HANLE DEPOLARISATION OF MOLECULAR FLUORESCENCE

Problem. A molecule is excited by linearly polarised light. Its fluorescence is viewed along a magnetic field that is perpendicular to the exciting electric vector.
(a) Find the polarisation as a function of the field, and the field that halves it.
(b) Find the zero-field polarisation for each pair of rotational branches, and its limit at high J.
(c) Adapt the result to scattering at the solar limb.
(d) Find the Landé factor in Hund's case (b), and evaluate the curve for two model lines at the limb.

SOLUTION

1. Premises and conventions

A1. The molecule passes from an initial level of angular momentum J_i to an excited level J ≥ 1, and from there to a final level J_f. Both steps are electric dipole transitions. There is no hyperfine structure. J may be an integer or a half-integer.

A2. The exciting light is weak. Excited amplitudes are taken to first order in its field, in the rotating-wave approximation. The sublevels of the initial level are equally populated and mutually incoherent.

A3. The exciting light is stationary, and its spectrum is flat across the absorption line, including all Zeeman components and Doppler shifts.

A4. The magnetic field is static and uniform. It shifts the sublevels linearly and does not mix different levels.

A5. Every excited sublevel decays with the same lifetime τ. There are no collisions.

A6. Each photon is scattered once. The detector accepts the whole emission line J → J_f, with equal weight for all its Zeeman components.

The right-handed axes x, y, z have z pointing to the observer. The magnetic field lies along z and has the signed component B. The exciting beam travels along y with its electric vector along x. The analyser passes the direction u = (cos φ, sin φ, 0), so φ is counted from x towards y.

Angular momentum operators carry a hat and are in units of ħ, with Ĵ₊ = Ĵ_x + iĴ_y and Ĵ₋ = Ĵ_x − iĴ_y. The excited sublevels |J M⟩ are eigenstates of Ĵ_z. We write X = J(J + 1), and ⟨A⟩ = Tr A/(2J + 1) for the mean of an operator A over the excited level. With μ_B the Bohr magneton, the Landé factor g_J and the Larmor frequency ω are defined by

H_Z = g_J μ_B B Ĵ_z = ħω Ĵ_z,   ω = g_J μ_B B/ħ.   (1)

If I(φ) is the intensity behind the analyser, the two normalised Stokes parameters of linear polarisation are

P = [I(0) − I(π/2)]/[I(0) + I(π/2)],
P′ = [I(π/4) − I(3π/4)]/[I(π/4) + I(3π/4)].   (2)

A line joining the excited level to a lower level J_ℓ belongs to the R branch if J = J_ℓ + 1, to the Q branch if J = J_ℓ, and to the P branch if J = J_ℓ − 1. In a pair such as QR the first letter names the absorption and the second the emission. In every formula J refers to the excited level.

2. The excited-state density matrix

Write the exciting field as e[E(t) exp(−iω₀t) + complex conjugate], where e is a real unit vector and ω₀ is the line frequency at B = 0. It couples to the dipole operator d. Let the molecule start in the sublevel m of the initial level, whose Zeeman shift is ħω_m. By A2, A4 and A5 the amplitude of |J M⟩, with the factor exp(−iω₀t) removed, is

c_M(t) = (i/ħ) ⟨J M|d·e|J_i m⟩ ∫₀^∞ E(t − s) exp[−iω_m(t − s)] exp[−iMωs − s/(2τ)] ds.   (3)

Here s is the time that has passed since the absorption.

The density matrix ρ_MM′ is the product c_M c_M′*, averaged over the light and over m. By A3 the average of E(t)E*(t′) is proportional to δ(t − t′). The two time integrals therefore merge into one, and the phase containing ω_m cancels. The Landé factor of the initial level thus drops out. The remaining integral is

∫₀^∞ exp[−i(M − M′)ωs − s/τ] ds = τ/[1 + i(M − M′)ωτ].

The sum over m, with equal weights by A2, gives a matrix that we define for any lower level ℓ:

F_ℓ(e)_MM′ = k_ℓ Σ_m ⟨J M|d·e|J_ℓ m⟩⟨J_ℓ m|d·e|J M′⟩.   (4)

The constant k_ℓ is chosen so that ⟨F_ℓ⟩ = 1. It does not depend on e, because turning e subjects F_ℓ to a unitary transformation, which keeps the trace. Hence

ρ_MM′ = [n/(2J + 1)] F_i(e)_MM′/[1 + i(M − M′)ωτ],   (5)

where n = Tr ρ is the excited population. The diagonal elements do not contain ω, so n is independent of B. The field acts on the coherences between different M.

By the golden rule and A6, the intensity emitted with polarisation u is proportional to Σ_m ⟨J_f m|(d·u) ρ (d·u)|J_f m⟩. Moving the factors cyclically under the trace gives

I(φ) ∝ Tr[ρ F_f(u)].   (6)

Absorption and emission are thus described by operators of the same form (4).

3. The form of the operator F

The sum over m in (4) is the projector on the lower level, which commutes with rotations. F_ℓ(e) is therefore a Cartesian tensor operator contracted with the symmetric product e_j e_k. A symmetric tensor consists of a scalar and a traceless part of rank 2. By the Wigner–Eckart theorem, within one level the scalar is a multiple of the unit operator, and the rank-2 part is a multiple of the rank-2 tensor built from Ĵ. With ⟨F_ℓ⟩ = 1 this gives

F_ℓ(e) = 1 + a_ℓ T(e),   T(e) = (Ĵ·e)² − X/3.   (7)

T has zero trace, because the mean of M² over the level is X/3.

To find a_ℓ, take e along z. Then F_ℓ is diagonal, and its elements are proportional to the squared Clebsch–Gordan coefficients ⟨J_ℓ M; 1 0|J M⟩². Their dependence on M and their means over M are:

Q branch: M², with mean X/3;
R branch: J² − M², with mean J(2J − 1)/3;
P branch: (J + 1)² − M², with mean (J + 1)(2J + 3)/3.

Divide each by its mean and compare the coefficient of M² with that in (7):

a_Q = 3/[J(J + 1)],
a_R = −3/[J(2J − 1)],
a_P = −3/[(J + 1)(2J + 3)].   (8)

For a direction in the xy plane at the angle φ, we have Ĵ·u = [Ĵ₊ exp(−iφ) + Ĵ₋ exp(iφ)]/2. Square this and use Ĵ₊Ĵ₋ + Ĵ₋Ĵ₊ = 2(X − Ĵ_z²). With T_z = Ĵ_z² − X/3 the result is

T(u) = −T_z/2 + [Ĵ₊² exp(−2iφ) + Ĵ₋² exp(2iφ)]/4.   (9)

The first term is diagonal. The other two connect sublevels with M − M′ = +2 and M − M′ = −2.

4. The traces

A product of operators that changes M has zero trace. The non-zero traces needed in (6) are therefore those of T_z² and Ĵ₊²Ĵ₋². The mean of M⁴ over the level is X(3X − 1)/15, so

K ≡ ⟨T_z²⟩ = X(3X − 1)/15 − X²/9 = J(J + 1)(2J − 1)(2J + 3)/45.   (10)

The mean ⟨T(u)²⟩ also equals K, since a rotation carries T_z into T(u). Squaring (9) and using ⟨Ĵ₊²Ĵ₋²⟩ = ⟨Ĵ₋²Ĵ₊²⟩ gives K = K/4 + ⟨Ĵ₊²Ĵ₋²⟩/8. Hence

K = ⟨Ĵ₊²Ĵ₋²⟩/6.   (11)

5. The Hanle curve: answer to (a)

The exciting vector lies along x, so F_i follows from (7) and (9) with φ = 0. According to (5), the diagonal part is unchanged and the parts with M − M′ = ±2 are divided by 1 ± ih, where

h = 2ωτ = 2g_J μ_B Bτ/ħ.   (12)

The density matrix is then

ρ = [n/(2J + 1)] {1 + a_i [−T_z/2 + Ĵ₊²/(4(1 + ih)) + Ĵ₋²/(4(1 − ih))]}.   (13)

Insert (13) in (6). The terms linear in a_i or a_f have zero trace. In the term proportional to a_i a_f, T_z pairs with T_z, and Ĵ₊² pairs with Ĵ₋². By (10) and (11),

I(φ) = C {1 + a_i a_f K [1/4 + (3/8)(exp(2iφ)/(1 + ih) + exp(−2iφ)/(1 − ih))]},

where C is independent of φ and B. The two fractions are complex conjugates, and their sum is 2(cos 2φ + h sin 2φ)/(1 + h²). Define the polarisability factor of the pair of lines,

W = a_i a_f K/2.   (14)

Then

I(φ) = C [1 + W/2 + (3W/2)(cos 2φ + h sin 2φ)/(1 + h²)].   (15)

The sum of the intensities at two perpendicular analyser settings is C(2 + W), independent of the field. The difference I(0) − I(π/2) is 3CW/(1 + h²). The definition (2) now gives the Hanle depolarisation curve

P(B) = P₀/[1 + (2g_J μ_B Bτ/ħ)²],   P₀ = 3W/(2 + W).   (16)

This is a Lorentzian centred on B = 0. For g_J ≠ 0 it falls to P₀/2 at |h| = 1, that is, at the field strength

B_1/2 = ħ/(2|g_J| μ_B τ).   (17)

The width depends on the product |g_J|τ of the excited level. The branches enter through the height P₀.

The origin of the factor 2 is seen by writing the angular term of (15) as an integral over the time s since absorption:

(cos 2φ + h sin 2φ)/(1 + h²) = (1/τ) ∫₀^∞ exp(−s/τ) cos[2(φ − ωs)] ds.

The emission pattern turns about the field at the rate ω while it decays. The pattern repeats after half a turn, so the signal at a fixed analyser oscillates at 2ω.

The second Stokes parameter follows from (15) in the same way:

P′ = P₀h/(1 + h²) = hP.   (18)

Since cos 2φ + h sin 2φ = √(1 + h²) cos(2φ − 2χ) with tan 2χ = h, the direction of polarisation is turned through an angle χ. This angle and the degree of linear polarisation p are

χ = (1/2) arctan h,   p = √(P² + P′²) = |P₀|/√(1 + h²).   (19)

The Lorentzian (16) therefore describes P measured on fixed axes. The degree of polarisation p is halved at the larger field √3 B_1/2. P is even in B, while P′ and χ are odd. The angle χ carries the sign of g_J B, and P′ that of P₀g_J B.

6. The zero-field polarisation: answer to (b)

Insert (8) and (10) in (14), and the result in P₀ = 3W/(2 + W). For the pair QQ, for instance,

W = (1/2)(9/X²) X(4X − 3)/45 = (4X − 3)/(10X),

and so P₀ = 3(4X − 3)/(24X − 3) = (4X − 3)/(8X − 1). W is symmetric in the two branches, which leaves six cases.

QQ:
W = (2J − 1)(2J + 3)/[10J(J + 1)],
P₀ = (2J − 1)(2J + 3)/(8J² + 8J − 1) → 1/2.

RR:
W = (J + 1)(2J + 3)/[10J(2J − 1)],
P₀ = (J + 1)(2J + 3)/(14J² − 5J + 1) → 1/7.

PP:
W = J(2J − 1)/[10(J + 1)(2J + 3)],
P₀ = J(2J − 1)/(14J² + 33J + 20) → 1/7.

PR and RP:
W = 1/10,
P₀ = 1/7 for every J ≥ 1.

QR and RQ:
W = −(2J + 3)/(10J),
P₀ = −(2J + 3)/(6J − 1) → −1/3.

QP and PQ:
W = −(2J − 1)/[10(J + 1)],
P₀ = −(2J − 1)/(6J + 7) → −1/3.

The arrows give the limits J → ∞. A negative P₀ means that at zero field the fluorescence is polarised perpendicular to the exciting vector.

The limits can be checked by an angular average. As J → ∞, the quantity cos θ = M/√X becomes uniformly distributed between −1 and 1. Put λ = (3cos²θ − 1)/2, whose mean square is 1/5. By (7) and (8), a T_z tends to 2λ for a Q line and to −λ for a P or R line. By (14), W is half the mean of the product of two such factors. This gives W = 2/5 for QQ, 1/10 for pairs of P or R lines, and −1/5 for mixed pairs. The corresponding values of P₀ are 1/2, 1/7 and −1/3, as found above.

If several mutually incoherent initial levels feed the same excited level, their density matrices (13) add. Then a_i is replaced by its mean, weighted by the excited populations that the branches supply. This changes P₀ and leaves B_1/2 as it is.

7. Illumination at the solar limb: answer to (c)

The polarised beam is now replaced according to a further premise.

A7. The molecule is lit by unpolarised, mutually incoherent rays, distributed symmetrically about the local vertical y. Their intensity I_in(ξ) depends on the cosine ξ of the angle between the ray and the upward vertical. The line of sight z, which is still the direction of the magnetic field, is horizontal. The x axis is then parallel to the limb.

F_i is quadratic in e, so the light enters through the mean of e_j e_k. For an unpolarised ray along the unit vector v this mean is (δ_jk − v_j v_k)/2. Averaging over the azimuth about y removes the off-diagonal elements. Let q be the intensity-weighted mean of ξ². The diagonal elements are

f_y = (1 − q)/2,   f_x = f_z = (1 + q)/4.

Define the anisotropy w = (3q − 1)/2, so that f_y − f_x = −w/2. The operators T along the three axes satisfy T_x + T_y + T_z = 0, because Ĵ_x² + Ĵ_y² + Ĵ_z² = X. The excitation operator becomes

F_i = 1 + a_i(f_x T_x + f_y T_y + f_z T_z) = 1 − (w/2) a_i T_y.

Equation (9) at φ = π/2 gives T_y = −T_z/2 − (Ĵ₊² + Ĵ₋²)/4. Compared with excitation along x, the diagonal term is thus multiplied by −w/2 and the two coherence terms by +w/2. Making these changes in (15) gives

I(φ) = C [1 − wW/4 + (3wW/4)(cos 2φ + h sin 2φ)/(1 + h²)].   (20)

The limb polarisation is therefore

P(B) = P_L/(1 + h²),   P_L = 3wW/(4 − wW).   (21)

Equations (17) to (19) hold unchanged, with P_L in place of P₀. Positive P_L means polarisation parallel to the limb. Isotropic light has w = 0 and gives no polarisation. A single vertical unpolarised beam has w = 1, and the high-J values are then 1/3 for QQ and 1/13 for pairs of P or R lines.

For a model of limb darkening, take I_in ∝ 1 − κ + κξ for upward rays (0 ≤ ξ ≤ 1), and no downward rays. The integral of this intensity over ξ is 1 − κ/2. The integral of ξ² times the intensity is 1/3 − κ/12. Hence

q = (4 − κ)/(12 − 6κ),   w = κ/(8 − 4κ).   (22)

8. The Landé factor: first part of (d)

A8. The excited level follows Hund's case (b). The electronic orbital angular momentum has the projection Λ on the internuclear axis. The angular momentum without spin, with quantum number N ≥ 1, couples with the spin S to give J. The Zeeman operator is μ_B B(L̂_z + 2Ŝ_z), with no magnetic moment assigned to the nuclear rotation.

Put Y = N(N + 1) and Z = S(S + 1). Within the electronic state L̂ acts as Λζ, where ζ is the unit vector along the axis, and ζ·N̂ = Λ. The projection theorem states that, within a level, a vector operator may be replaced by its projection on the angular momentum of that level. Applied first to N̂, it replaces L̂ by Λ²N̂/Y. Applied next to Ĵ = N̂ + Ŝ, it replaces N̂ by Ĵ(X + Y − Z)/(2X) and Ŝ by Ĵ(X + Z − Y)/(2X). Comparison with (1) gives

g_J = [Λ²(X + Y − Z)/Y + 2(X + Z − Y)]/(2X).   (23)

Two special cases are

J = N + S:   g_J = [2S + Λ²/(N + 1)]/J,
J = N:   g_J = [Λ² + Z − Λ²Z/(2X)]/X.

For S > 0 the first falls as 1/J at high J and the second as 1/J². By (17), at fixed lifetime B_1/2 then grows as J and as J² respectively, while P₀ tends to a constant.

Equations (16) to (19) rest on A1 to A6. The limb result (21) rests on A7 as well, and (23) on A8.

9. Numerical illustration: second part of (d)

The setting is the scattering of sunlight at the limb by diatomic molecules such as C₂ and MgH. Two model lines stand for lines of this kind. All their parameters are assumed, and A1 to A8 are taken to hold at every field used. The results belong to the model and are not data on either molecule.

Both excited levels have the assumed value Λ = 1. Each is taken to be fed through the one branch in which it is observed.

Line 1 is a QQ line with the assumed values S = 0.5, N = 10, J = N + S = 10.5 and τ = 40 ns.
Line 2 is an RR line with the assumed values S = 1, N = 20, J = N and τ = 100 ns.

The assumed limb-darkening coefficient is κ = 0.6, for which (22) gives w = 0.107.

Step 1: zero-field polarisation. The formulas of part (b) give W and the value P₀ for a linearly polarised beam, and (21) gives the limb value P_L.

Line 1: W = 0.398, P₀ = 0.497, P_L = 3.23%.
Line 2: W = 0.116, P₀ = 0.164, P_L = 0.933%.

Step 2: widths. Equations (23) and (17) give:

Line 1: g_J = 0.104, B_1/2 = 1.37 mT.
Line 2: g_J = 0.00714, B_1/2 = 7.97 mT.

Line 2 has the longer lifetime but the wider curve, because its Landé factor is smaller by a factor of 14.6.

Step 3: the curves. Both Landé factors are positive, so h = B/B_1/2. Equations (21) and (19) give the following values, where the subscript names the line.

B = 0.5 mT: P₁ = 2.85%, χ₁ = 10.0°; P₂ = 0.930%, χ₂ = 1.8°.
B = 2 mT: P₁ = 1.03%, χ₁ = 27.8°; P₂ = 0.878%, χ₂ = 7.0°.
B = 8 mT: P₁ = 0.0917%, χ₁ = 40.1°; P₂ = 0.465%, χ₂ = 22.6°.

The two curves of P against B cross at 2.3 mT, above which line 2 is the more polarised on the fixed axes, although it starts lower. The figure shows (21) for both lines at κ = 0.6, with the field on a logarithmic axis. Each curve falls from its plateau P_L most steeply at its own B_1/2, so line 1 responds to weaker fields than line 2.

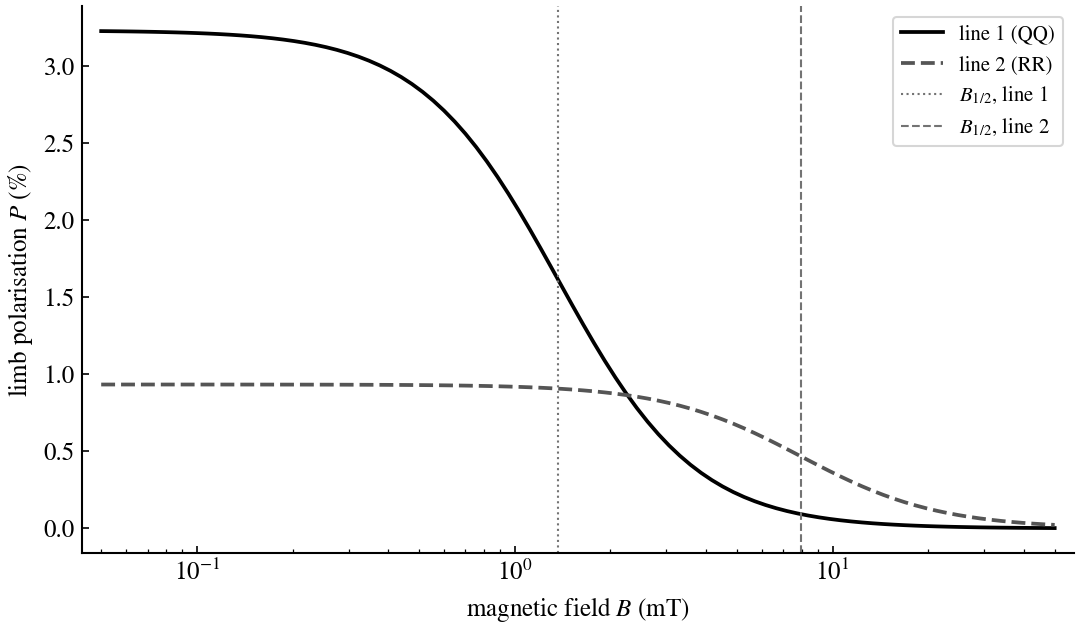

Step 4: the field from a reading. Suppose that line 1 shows P = 1.5% with P′ > 0. Solving (21) for the field gives

|B| = B_1/2 √(P_L/P − 1) = 1.47 mT.

By (18), positive P and P′ require h > 0. Since g_J > 0, the field points towards the observer. At this field line 1 keeps the fraction 0.465 of its zero-field P, and its direction of polarisation is turned by 23.5° from the limb. Line 2 keeps the fraction 0.967, and its direction is turned by 5.2°.